Why argon dilution removes reactive atoms less than proportionally at fixed power

Replacing part of a molecular feed gas X₂ by argon lowers the supply of X nuclei in proportion to the molecular fraction x. At fixed power it also raises the electron density when a molecular feed costs each electron more power than argon does. Each remaining molecule is then dissociated more often, and the density of free atoms X falls less steeply than x. The derivation below uses a power balance and two particle balances, and ends with O₂ in argon for opening an organic mask.

1. Premises and symbols

The feed contains a fraction x of X₂ molecules and a fraction 1 − x of argon, counted by particles, with 0 < x ≤ 1. The plasma is in steady state and well mixed, so one density describes each species throughout the volume V. The densities are n₂ for X₂, n_X for atoms X in any state of excitation, n_A for argon and n_e for electrons. Ions are left out of the count of heavy particles.

(a) The absorbed power P is fixed. The mean power taken up per electron is linear in x, from θ_A in argon to θ_M in the undiluted molecular feed, with θ_M > θ_A.

(b) Atoms are made by electron impact alone, X₂ + e → 2X + e, with a rate coefficient k that does not depend on x.

(c) Atoms recombine on the walls with frequency ν_w per atom, and two lost atoms return one X₂ to the gas.

(d) The pump removes every heavy species with the same frequency ν_p, with the plasma on or off. Both ν_w and ν_p are independent of x.

(e) The total feed rate Q, in particles per time, is fixed. The valve stays where it was set before ignition. The pressure held fixed along the dilution series is therefore the fill pressure p₀, measured without plasma at gas temperature T₀.

The total loss frequency of an atom is W = ν_w + ν_p. Section 7 replaces premise (e); Section 8 keeps all the premises and adds a loss of atoms to the mask.

2. Electron density from the power balance

The absorbed power equals the number of electrons times the mean power per electron:

P = n_e V [(1 − x) θ_A + x θ_M].

Taking θ_A out of the bracket gives

P = n_e V θ_A (1 + c x), with c = θ_M/θ_A − 1.   (1)

Since θ_M > θ_A, c is positive. Solving for the electron density,

n_e = n_e0/(1 + c x), with n_e0 = P/(V θ_A).   (2)

Here n_e0 is the electron density in the limit x → 0. The dissociation frequency of one molecule is κ = k n_e. With K = k n_e0 this becomes

κ = K/(1 + c x).   (3)

K is thus the dissociation frequency of a molecule present as a trace in argon. It is larger than the frequency at any finite x.

3. The inventory of X nuclei

Molecules enter at the rate xQ/V per unit volume. They are also returned by wall recombination, and they are lost by dissociation and pumping. In steady state

xQ/V + ½ ν_w n_X = κ n₂ + ν_p n₂.   (4)

The factor ½ appears because two atoms make one molecule. Each dissociation makes two atoms, so the atom balance is

2κ n₂ = (ν_w + ν_p) n_X = W n_X.   (5)

Add one half of (5) to (4). The dissociation terms cancel, and so do the wall terms:

xQ/V = ν_p (n₂ + ½ n_X).   (6)

The bracket is the molecule-equivalent density: the density of X₂ that would result if all atoms were paired. Dissociation and recombination move nuclei between its two terms without changing the sum.

Argon has only the feed as source and the pump as sink in this model, so (1 − x)Q/V = ν_p n_A. Adding this to (6) gives

n_A + n₂ + ½ n_X = Q/(V ν_p) ≡ N.   (7)

N does not depend on x. Without plasma n_X = 0, and (7) is then the total gas density, so the ideal gas law gives

N = p₀/(k_B T₀).   (8)

Dividing (6) by ν_p and using (7),

n₂ + ½ n_X = N x.   (9)

With the plasma on, the total heavy-particle density is n_A + n₂ + n_X = N + ½ n_X. It exceeds the fill density, because each dissociation turns one particle into two. This is why the fill pressure and the working pressure must be kept apart.

4. The atom density

Equation (9) gives n₂ = N x − ½ n_X. Insert this into (5):

2κ (N x − ½ n_X) = W n_X.

Collecting the terms in n_X,

2κ N x = (κ + W) n_X, so n_X = 2N x κ/(κ + W).

Now insert κ from (3) and multiply numerator and denominator by 1 + c x:

n_X = 2 N x K/[K + W (1 + c x)].   (10)

The factor 2N x is the density of atoms at complete dissociation. The remaining factor is the dissociated fraction of the molecular inventory,

D(x) = n_X/(2N x) = K/[K + W (1 + c x)].   (11)

D lies between 0 and 1. It increases when x is reduced, because its denominator decreases.

5. The logarithmic slope

Define s = d ln n_X/d ln x. A value s = 1 means that a small relative change of x produces the same relative change of n_X. From (10),

ln n_X = ln(2NK) + ln x − ln(K + W + W c x).

Differentiate with respect to x and multiply by x:

s = 1 − W c x/(K + W + W c x) = (K + W)/(K + W + W c x).   (12)

For positive K, W, c and x, the denominator exceeds the numerator, and both are positive. Hence 0 < s < 1. Dilution does reduce the atom density, but by a smaller relative amount than it reduces the molecular feed.

The same slope can be read in terms of causes. Since n_X = 2N x D and D = κ/(κ + W), two logarithmic derivatives are needed:

d ln D/d ln κ = W/(κ + W) = 1 − D,
d ln κ/d ln x = −c x/(1 + c x).

The chain rule then gives

s = 1 − (1 − D) c x/(1 + c x).   (13)

The 1 is the loss of feed molecules. The factor c x/(1 + c x) is the relative gain in electron density on dilution. The factor 1 − D is the fraction of nuclei still bound in molecules, and it determines how much of that gain turns into atoms.

Two limits follow from (12):

• For K/W → ∞, s → 1. Dissociation is then complete, extra electrons find no more molecules to split, and n_X follows the feed.
• For K/W → 0, s → 1/(1 + c x). Dissociation is then weak, and n_X is proportional to x n_e.

For given c and x, the slope at any finite positive K/W lies between these limits. Comparing (12) with (11) gives a further relation:

s(x) = D(x)/D(0), with D(0) = K/(K + W).   (14)

The local slope is the dissociated fraction relative to its trace-gas limit.

6. Finite dilution and a two-point fit

The three parameters K, W and c enter the relative atom density through one combination,

g = W c/(K + W).   (15)

Dividing numerator and denominator of (12) by K + W gives s = 1/(1 + g x). Dividing (10) by its value at x = 1 gives the atom density relative to the undiluted feed,

r(x) = n_X(x)/n_X(1) = x (1 + g)/(1 + g x).   (16)

For 0 < x < 1 and g > 0, 1 + g exceeds 1 + g x, so r > x. This is the sublinear loss for a finite step.

Equation (16) can be solved for g. Multiplying out, r + r g x = x + g x, hence

g = (r − x)/[x (1 − r)].   (17)

One relative reading of the atom density at a known x < 1 thus fixes g, and (16) then predicts r at every other x in the series. Relative readings cannot separate K, W and c, because different sets with the same g give the same r(x).

A straight-line form tests the model with several readings. Dividing x by (16),

x/r = 1/(1 + g) + [g/(1 + g)] x.   (18)

A plot of x/r against x is a straight line whose slope divided by its intercept is g.

7. Holding the working pressure instead

Replace premise (e) as follows. A controller holds the total heavy-particle density n_g with the plasma on, which means fixed working pressure at fixed gas temperature. The total feed rate is adjusted so that ν_p, and with it W, stays the same. The power law (2) is retained.

Equations (4) to (7) still hold at each x, but Q/(V ν_p) now varies. Call it N′. The total density is N′ + ½ n_X = n_g, so N′ = n_g − ½ n_X. With (11),

n_X = 2x D (n_g − ½ n_X), so n_X = 2 n_g x D/(1 + x D).

Inserting D and clearing the fraction,

n_X = 2 n_g x K/[K (1 + x) + W (1 + c x)].   (19)

Repeating the differentiation of Section 5 gives

s = (K + W)/[K + W + (K + W c) x].   (20)

The added term K x in the denominator makes this slope smaller than (12) for the same K, W, c and x. At high x more atoms are present, the controller admits less feed to make room for them, and the atom density at the undiluted end is held down.

8. Atoms consumed by the mask

Return to premise (e), and let an exposed organic mask consume atoms with frequency ν_E per atom. The consumed atoms leave as products that return neither X nor X₂ to the gas, and the power law (2) is retained. The atom loss frequency becomes W_E = ν_w + ν_p + ν_E, while (4) is unchanged. Adding half of the new atom balance to (4) gives

ν_p N x = ν_p n₂ + ½ (ν_p + ν_E) n_X.

Thus n₂ = N x − ½ b n_X with b = 1 + ν_E/ν_p. Inserting this into 2κ n₂ = W_E n_X,

n_X = 2 N x K/[b K + W_E (1 + c x)].   (21)

This has the same dependence on x as (10). Equation (16) therefore still applies, with g replaced by

g_E = W_E c/(b K + W_E).   (22)

To see the effect of consumption, form the ratio

W_E/(b K) = (ν_p/K) [1 + ν_w/(ν_p + ν_E)].

It decreases as ν_E increases, provided ν_w > 0. Since g_E increases with this ratio, consumption lowers g_E and brings the slope closer to 1. The rate at which the mask consumes atoms, ν_E n_X per unit volume, follows the same relative curve r(x) when ν_E is fixed.

9. Illustration: O₂ in argon for organic mask opening

Take a model reactor with fill pressure 2.5 Pa at 300 K. The remaining parameters are assumed: a trace-limit electron density n_e0 of 1 × 10¹¹ cm⁻³, a dissociation rate coefficient k of 2 × 10⁻⁹ cm³/s, c = 3, ν_w = 300 s⁻¹ and ν_p = 10 s⁻¹. The results are those of the model.

The derived quantities are:

N = p₀/(k_B T₀) = 6.04 × 10¹⁴ cm⁻³
K = k n_e0 = 200 s⁻¹
W = ν_w + ν_p = 310 s⁻¹
g = W c/(K + W) = 1.82

First leave mask consumption out, as in Sections 2 to 6. Equations (2), (11), (10), (16) and (12) then give:

x | n_e (cm⁻³) | D | n_O (cm⁻³) | r | s
1 | 2.50 × 10¹⁰ | 0.139 | 1.68 × 10¹⁴ | 1 | 0.354
0.5 | 4.00 × 10¹⁰ | 0.205 | 1.24 × 10¹⁴ | 0.738 | 0.523
0.2 | 6.25 × 10¹⁰ | 0.287 | 6.94 × 10¹³ | 0.414 | 0.733

Reducing the O₂ fraction from 1 to 0.2 leaves a fraction 0.414 of the oxygen atoms, more than the proportional value 0.2. The electron density rises by a factor 2.50, and the dissociated fraction rises by the smaller factor 2.07. Multiplying the latter factor by 0.2 reproduces r.

If the working pressure is held instead, as in Section 7, the same dilution leaves a fraction 0.446.

Now expose the mask, with an assumed consumption frequency ν_E = 20 s⁻¹ and the fill pressure held. Equation (22) gives g_E = 1.06, and the remaining fraction is 0.340. Consumption has moved the response towards proportionality, but the loss of oxygen atoms is still sublinear.

The three cases of this section are compared with a proportional loss, r = x, each relative to its own undiluted feed. The fixed parameters are K = 200 s⁻¹, c = 3, ν_w = 300 s⁻¹ and ν_p = 10 s⁻¹, with ν_E = 20 s⁻¹ for the exposed mask. Between the end points all three curves lie above the proportional line, the one for held working pressure highest and the one with the mask closest to the line.

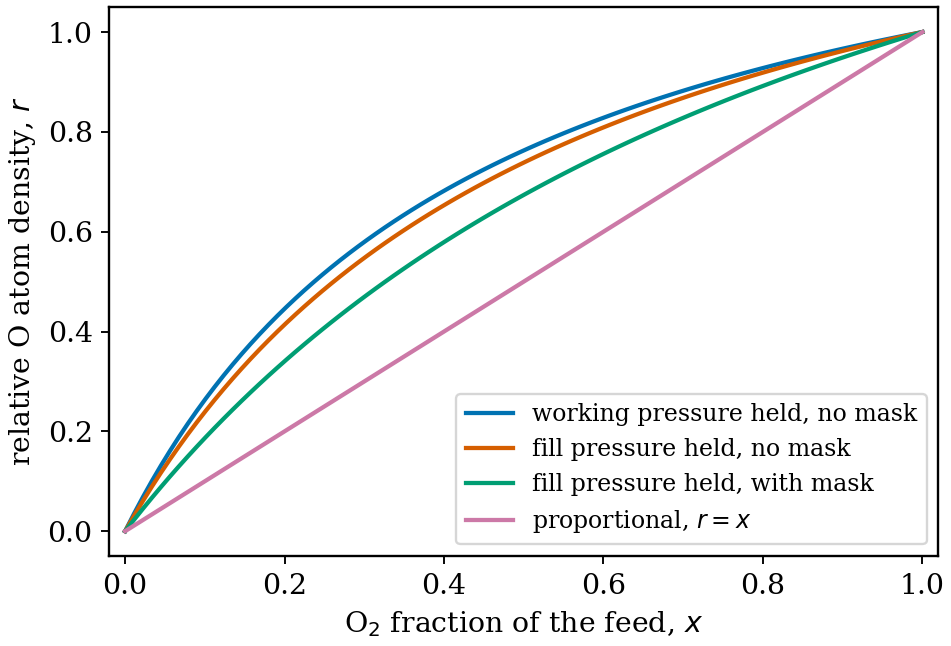

